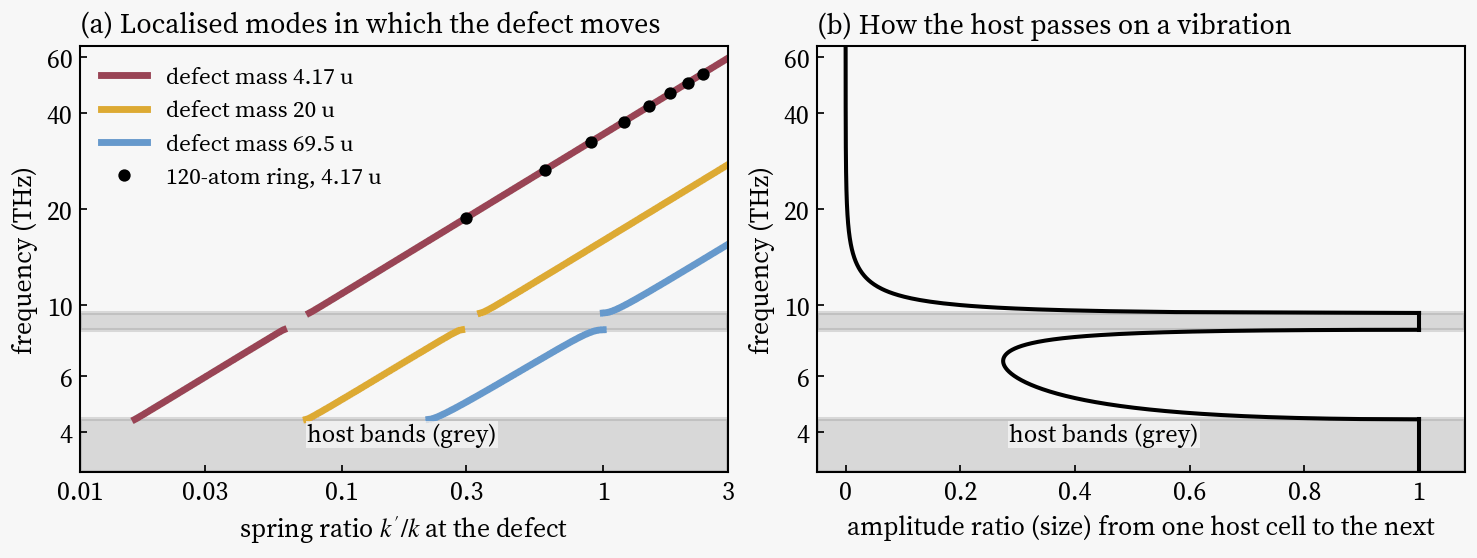

A defect can keep a vibration to itself only at frequencies the host refuses to carry. The host here is a model chain of alternating light and heavy atoms ($M_L = 69.5$ u, $M_H = 253$ u) joined by nearest-neighbour springs $k$. One light atom is replaced by a defect of mass $m$, held by two springs $k'$. Wherever the curve in panel (b) lies to the left of 1, the amplitude shrinks from cell to cell and a localised mode is possible. At a band edge the shrinking stops, and each branch in panel (a) ends.

Now compare the breaks at the upper grey band. The yellow and dark red curves each skip a range of spring ratios, in which no localised mode moves the defect. The blue curve skips no such range: its two branches run to the same spring ratio. Read that ratio from the axis. With $m = M_L$, it is the one at which the defect ceases to be a defect.

The reason lies in the edge modes of the perfect chain. At the bottom of the upper band, the light atoms vibrate while the heavy ones stand still. A defect fits this pattern if it has the same frequency between fixed neighbours, $2k'/m = 2k/M_L$, so the gap branch ends at

$$\frac{k'}{k} = \frac{m}{M_L}.$$

For the dark red curve this gives 0.060; the yellow one can be checked in the same way. At the top of the band, light and heavy atoms move against each other. Matching the defect to that pattern gives a ratio larger by the factor $(M_L+M_H)/(m+M_H)$, which is 1.18 for 20 u and exactly 1 for $m = M_L$. The forbidden range then closes to a point: in this chain, the slightest softening or stiffening of the two springs binds a mode.

The lower end of the blue curve lies far from that point. At the top of the lower band, the perfect chain's heavy atoms move in opposite directions on either side of each light atom. In a mode that moves the defect, symmetry makes its two neighbours move together, so that edge mode cannot be its limit.

Timing: the calculation behind this took 0.09 s of wall time on one thread of Intel Xeon at 2.3 GHz. The machine was shared with other jobs, which can slow a run.
